# Appendix A. The subtracted Kramers–Kronig relation anchored at a measured index

The absorption spectrum of a solid and its refractive index at one photon energy together fix the index at other energies. Problems 1 to 6 derive this relation and bound the error caused by a spectrum of finite range. Problems 7 and 8 apply it to a model of silicon between 80 and 98 eV, anchored at 92 eV.

## Conventions and premises

The medium is homogeneous, isotropic and nonmagnetic, and its response is linear and local. It contains $N$ atoms per unit volume, each with $Z$ electrons. The symbols $E$, $E_0$ and $u$ denote photon energies, fields vary as $\exp(-iEt/\hbar)$, and SI units are used. The refractive index is $n=1-\delta+i\beta$. The scattering factor per atom, $f=f_1-if_2$, is defined through the dielectric function:

$$\varepsilon(E)=n^2=1-\frac{E_p^2}{E^2}\,(f_1-if_2),\qquad E_p^2=\frac{\hbar^2Ne^2}{\varepsilon_0m_e}.\tag{A1}$$

Here $e$ is the elementary charge and $m_e$ the electron mass, so that $E_p$ is the plasma energy for one electron per atom. The results hold under five premises.

1. The response is causal and real. Then $\varepsilon$ is analytic in the upper half of the complex energy plane, and $\varepsilon(-E)=\varepsilon^*(E)$ on the real axis, so $f_1$ is even and $f_2$ is odd.
2. The medium is passive: $f_2\ge0$ for $E>0$.
3. There are no free carriers. Then $\varepsilon(0)$ is finite and $f$ vanishes as $E^2$ at the origin.
4. At high energy the electrons respond as free, nonrelativistic charges: $f-Z$ falls off at least as fast as some negative power of $|E|$, uniformly in the upper half plane.
5. On the real axis $f$ is continuously differentiable, apart from isolated edges at which $f_2$ jumps and $f_1$ diverges logarithmically. Neither $E$ nor $E_0$ lies on an edge.

## Problem 1. From the index to the scattering factor

*Express $f_1$ and $f_2$ through $\delta$ and $\beta$, and invert the result.*

**Solution.** Squaring the index gives $n^2=(1-\delta)^2-\beta^2+2i(1-\delta)\beta$. Comparison with (A1) yields

$$f_1=\frac{E^2}{E_p^2}\,(2\delta-\delta^2+\beta^2),\qquad f_2=\frac{2E^2}{E_p^2}\,(1-\delta)\beta.\tag{A2}$$

If $\delta$ is read at an energy where $f_2$ is known, the second equation gives $\beta$ and the first then gives $f_1$.

For the inverse, write $\varepsilon_1=1-E_p^2f_1/E^2$ and $\varepsilon_2=E_p^2f_2/E^2$. Adding $|\varepsilon|=(1-\delta)^2+\beta^2$ to $\varepsilon_1=(1-\delta)^2-\beta^2$ eliminates $\beta$. The root with positive real part is

$$1-\delta=\sqrt{\frac{\sqrt{\varepsilon_1^2+\varepsilon_2^2}+\varepsilon_1}{2}},\qquad \beta=\frac{\varepsilon_2}{2(1-\delta)}.\tag{A3}$$

## Problem 2. The unsubtracted relation and the sum rule

*Obtain $f_1(E)$ from $f_2$, and find the constraint that $f_2$ obeys.*

**Solution.** Integrate $[f(u)-Z]/(u-E)$ along the real axis, passing above $u=E$ on a small semicircle, and close the path by a large arc in the upper half plane. By premise 1 the path encloses no singularity, and by premise 4 the arc contributes nothing in the limit. The logarithms at the edges are integrable. The small semicircle runs clockwise and contributes $-i\pi[f(E)-Z]$. Cauchy's theorem therefore gives

$$P\!\int_{-\infty}^{\infty}\frac{f(u)-Z}{u-E}\,du=i\pi\,[f(E)-Z],$$

where $P$ denotes the principal value. The imaginary part of this equation is

$$f_1(E)-Z=-\frac1\pi\,P\!\int_{-\infty}^{\infty}\frac{f_2(u)}{u-E}\,du.$$

Since $f_2$ is odd, folding the negative axis onto the positive one produces the kernel $1/(u-E)+1/(u+E)=2u/(u^2-E^2)$. Hence

$$f_1(E)=Z+\frac2\pi\,P\!\int_0^\infty\frac{u\,f_2(u)}{E^2-u^2}\,du.\tag{A4}$$

At $E=0$ the left side vanishes by premise 3, which leaves the sum rule

$$\int_0^\infty dg=Z,\qquad dg=\frac2\pi\,\frac{f_2(u)}{u}\,du.\tag{A5}$$

The quantity $dg$ is the oscillator strength in the interval $du$. It is nonnegative by premise 2.

## Problem 3. The subtraction

*Let $f_1$ be known at an anchor energy $E_0$. Eliminate $Z$ from (A4), and examine the case $E_0=0$.*

**Solution.** Write (A4) at $E$ and at $E_0\ne E$ and subtract. The constant $Z$ cancels, and the kernels combine as

$$\frac1{E^2-u^2}-\frac1{E_0^2-u^2}=\frac{E_0^2-E^2}{(u^2-E^2)(u^2-E_0^2)}.$$

Each kernel is regular at the pole of the other. The two principal values thus merge into one, with a symmetric interval excluded around each pole:

$$\boxed{f_1(E)=f_1(E_0)+\frac2\pi\,(E_0^2-E^2)\,P\!\int_0^\infty\frac{u\,f_2(u)}{(u^2-E^2)(u^2-E_0^2)}\,du}\tag{A6}$$

This is the subtracted relation. Its constant $f_1(E_0)$ follows from the index at $E_0$ through (A2).

Premise 3 supplies an anchor that needs no measurement, namely $f_1(0)=0$. With it, (A6) becomes $f_1(E)=E^2\,P\!\int dg/(E^2-u^2)$. If the absorption starts at a finite threshold, inserting this in (A1) and letting $E\to0$ gives the static dielectric constant

$$\varepsilon(0)=1+E_p^2\int_0^\infty\frac{dg}{u^2}.\tag{A7}$$

## Problem 4. The weight of the data

*Compare the effect of an error in $f_2$ at the energy $u$ on (A4) and on (A6). Find also the effect of an error in the anchor.*

**Solution.** Both relations are linear in $f_2$. An error $\Delta f_2$ in a narrow interval $du$ changes (A4) by $(2/\pi)\,u\,\Delta f_2\,du/(E^2-u^2)$. At fixed anchor value it changes (A6) by this amount times the ratio of the two kernels,

$$R(u)=\frac{E^2-E_0^2}{u^2-E_0^2}=\frac{E^2-E_0^2}{u^2}\left(1+\frac{E_0^2}{u^2-E_0^2}\right).\tag{A8}$$

Three ranges follow from this expression.

- For $u$ far above $E$ and $E_0$ the weight is reduced by the factor $|R|\approx|E^2-E_0^2|/u^2$, with the relative correction shown in the bracket. The kernel multiplying $f_2$ falls as $u^{-3}$ in (A6) and as $u^{-1}$ in (A4).
- For $u$ far below $E_0$ the ratio tends to $1-E^2/E_0^2$, which vanishes as $E$ approaches the anchor.
- For $|u^2-E_0^2|<|E^2-E_0^2|$ one has $|R|>1$. The subtraction amplifies errors in this neighbourhood of the anchor.

The anchor value enters (A6) additively. An error in it shifts $f_1$ by the same amount at every energy.

## Problem 5. A spectrum of finite range

*Suppose that $f_2$ is known up to an energy $U$ above both $E$ and $E_0$. Bound the contribution of the unknown part to each relation.*

**Solution.** The known part of the spectrum defines the dispersion integral $D$ and, through the sum rule (A5), the strength $G$ that lies above $U$:

$$D(E)=\frac2\pi\,P\!\int_0^U\frac{u\,f_2(u)}{E^2-u^2}\,du,\qquad G=Z-\int_0^Udg=Z+D(0).$$

Cutting off (A6) at $U$ gives the estimate

$$\tilde f_1(E)=f_1(E_0)+D(E)-D(E_0).\tag{A9}$$

Since $(2/\pi)\,u f_2\,du=u^2\,dg$, the remainder is

$$f_1(E)-\tilde f_1(E)=(E_0^2-E^2)\int_U^\infty\frac{u^2\,dg}{(u^2-E^2)(u^2-E_0^2)}.$$

Put $s=u^2$. The factor multiplying $dg$ is positive in the range of integration, and its derivative is

$$\frac{d}{ds}\,\frac{s}{(s-E^2)(s-E_0^2)}=-\frac{s^2-E^2E_0^2}{(s-E^2)^2(s-E_0^2)^2}<0.$$

The factor is therefore largest at $u=U$. Because $dg$ is nonnegative and sums to $G$, the remainder lies between zero and

$$B(E)=\frac{G\,U^2\,(E_0^2-E^2)}{(U^2-E^2)(U^2-E_0^2)}.\tag{A10}$$

Thus $\tilde f_1$ is a lower bound on $f_1$ below the anchor and an upper bound above it. The derivative $\partial B/\partial(E^2)=-GU^2/(U^2-E^2)^2$ is negative, so over a window of energies $|B|$ is largest at one of the ends. For the anchor at zero energy, (A10) reduces to

$$B_0(E)=-\frac{G\,E^2}{U^2-E^2}.\tag{A11}$$

The unsubtracted estimate $Z+D(E)$ has the remainder $-\int_U^\infty u^2\,dg/(u^2-E^2)$. The factor multiplying $dg$ in this integral exceeds 1, so that estimate is too high by at least $G$.

## Problem 6. An absorption step in closed form

*A step of strength $g_k$ at the energy $E_k<U$ is defined by*

$$f_2(u)=\pi g_k\,\frac{E_k^2}{u^2}\quad\text{for }u>E_k,\qquad f_2(u)=0\quad\text{for }u<E_k.\tag{A12}$$

*Find the contributions of its part below $U$ to $D(E)$, to the sum rule and to $\varepsilon(0)$.*

**Solution.** With $s=u^2$ the dispersion integral becomes

$$D_k(E)=g_kE_k^2\;P\!\int_{E_k^2}^{U^2}\frac{ds}{s\,(E^2-s)}.$$

The integrand equals $E^{-2}[1/s+1/(E^2-s)]$ and has the antiderivative $E^{-2}\ln(s/|s-E^2|)$. When $E>E_k$ the pole lies inside the range, and the logarithms from the two sides of the excluded interval cancel as the interval shrinks. One formula therefore serves on both sides of the step, for $E<U$:

$$D_k(E)=g_k\,\frac{E_k^2}{E^2}\,\ln\frac{\left|1-E^2/E_k^2\right|}{1-E^2/U^2}.\tag{A13}$$

It tends to $-\infty$ as $E\to E_k$, so $f_1$ dips at an edge at which the absorption rises.

The step carries the strength $dg=2g_kE_k^2\,du/u^3$. Direct integration gives

$$\int_{E_k}^Udg=g_k\left(1-\frac{E_k^2}{U^2}\right),\qquad \int_{E_k}^U\frac{dg}{u^2}=\frac{g_k}{2}\left(\frac1{E_k^2}-\frac{E_k^2}{U^4}\right).\tag{A14}$$

The first integral equals $-D_k(0)$, as the definition of $D$ requires. For a sum of steps the contributions add, and $D=\sum_kD_k$.

## Problem 7. A model of silicon and its anchor

*Take $Z$ = 14 and an assumed density $N$ = 5 × 10²² cm⁻³. Let the spectrum be known up to $U$ = 400 eV and consist there of four steps of the form (A12). The first is placed at the direct gap of silicon (compiled value, Tiago 2004). The other three energies and all four strengths are assumed.*

| Step $k$ | $E_k$ (eV) | $g_k$ |
|---|---|---|
| 1 | 3.35 | 3.5 |
| 2 | 40 | 0.5 |
| 3 | 100 | 2 |
| 4 | 150 | 5.5 |

*Find $G$ and $\varepsilon(0)$. Convert a hypothetical reading $\delta$ = 0.001 at $E_0$ = 92 eV into $f_1(E_0)$, and test it against the sum rule.*

**Solution.** All values obtained from here on are those of this model. Equation (A1) gives $E_p$ = 8.30 eV. By (A14) the strength below $U$ is 10.60, which leaves $G$ = 3.40.

Equations (A7) and (A14) give $\varepsilon(0)$ = 11.78 from the range below $U$. The range above adds at most $E_p^2G/U^2$ = 0.0015. The assumed parameters thus reproduce the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute), to within 1 percent.

Between the second and third edges the first two steps absorb, so that

$$f_2(E)=\frac{\pi\,(g_1E_1^2+g_2E_2^2)}{E^2}.\tag{A15}$$

At the anchor this is 0.312. Equation (A2) then gives $\beta$ = 0.00127 and $f_1(E_0)$ = 0.246.

For the test, evaluate $f_1(E_0)$ from the anchor at zero energy. The estimate is $D(E_0)-D(0)$ = 0.367. By (A11), every nonnegative continuation of the spectrum that obeys the sum rule puts $f_1(E_0)$ between 0.177 and 0.367. The reading lies inside this interval. The unsubtracted estimate is $Z+D(E_0)$ = 3.77, which exceeds the anchor value by more than $G$, in agreement with Problem 5.

## Problem 8. The index from 80 to 98 eV

*(a) Compute the scattering factor and the index of the model across the window. (b) Bound the effect of the unknown spectrum above $U$, and locate a zero of $f_1$. (c) Find the effects of raising the reading of $\delta$ by 0.0001 and of moving the third edge up by 0.2 eV at fixed $g_3$.*

**Solution.** (a) Insert (A13) in (A9), take $f_2$ from (A15), and convert $\tilde f_1$ and $f_2$ to the index with (A3). The last column is the bound (A10): $f_1$ lies between $\tilde f_1$ and $\tilde f_1+B$.

| $E$ (eV) | $f_2$ | $\tilde f_1$ | $10^3\delta$ | $10^3\beta$ | $B$ |
|---|---|---|---|---|---|
| 80 | 0.412 | 1.909 | 10.33 | 2.24 | 0.048 |
| 84 | 0.374 | 1.508 | 7.40 | 1.84 | 0.033 |
| 88 | 0.340 | 0.986 | 4.40 | 1.52 | 0.017 |
| 92 | 0.312 | 0.246 | 1.00 | 1.27 | 0 |
| 95 | 0.292 | -0.618 | -2.36 | 1.11 | -0.013 |
| 98 | 0.275 | -2.327 | -8.32 | 0.98 | -0.027 |

Across the window $\tilde f_1$ falls by 4.24, of which the step at 100 eV supplies 3.53. The real part of the index, $1-\delta$, is below 1 at the lower end and above 1 at the upper end.

(b) At $u=U$ the weight ratio (A8) is −0.0136 for $E$ = 80 eV and 0.00752 for $E$ = 98 eV, and its magnitude decreases at higher $u$. The remainder of the subtracted relation is at most 0.048 in magnitude anywhere in the window. That of the unsubtracted relation is at least 3.40, larger by a factor of 70. The anchor at zero energy gives $|B_0|$ = 0.14 at the lower end and 0.22 at the upper end, so the anchor at 92 eV gives the tighter bound at both ends.

Above the anchor $B$ is negative, so $\tilde f_1+B\le f_1\le\tilde f_1$. The lower bound vanishes at 92.99 eV and the upper bound at 93.00 eV. Since $f_1$ is continuous in the window, it has a zero between these energies, whatever the distribution of the strength above $U$.

(c) By (A2), the higher reading raises $f_1(E_0)$ by 0.025. By Problem 4 it raises $\tilde f_1$ by the same amount throughout.

Moving the third edge leaves $f_2$ in the window unchanged, and hence also the anchor value. It changes $D_3$ by an amount $\Delta D_3(E)$ that follows from (A13). The unsubtracted estimate changes by $\Delta D_3(E)$ and the subtracted one by $\Delta D_3(E)-\Delta D_3(E_0)$:

| $E$ (eV) | Change, unsubtracted | Change, subtracted |
|---|---|---|
| 80 | 0.010 | -0.024 |
| 98 | 0.167 | 0.132 |

The subtraction enlarges the error at 80 eV and reduces it at 98 eV. At the lower end of the window the truncation bound is the largest of the three contributions considered. At the upper end the shift of the edge changes $\tilde f_1$ by more than the truncation bound and the anchor error together.

The magnitude of each contribution to the error in $\tilde f_1$ is plotted across the window for $E_0$ = 92 eV and $U$ = 400 eV, with the third edge moved up by 0.2 eV and the reading of $\delta$ raised by 0.0001. The truncation bound and the effect of the edge both vanish at the anchor, so the constant anchor error of 0.025 dominates near it. The truncation bound takes over toward the lower end, while the effect of the edge grows steeply as $E$ approaches the step at 100 eV.

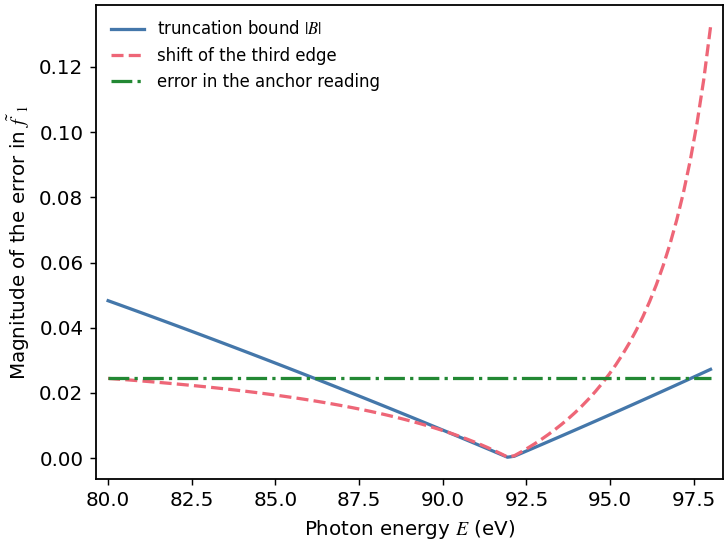

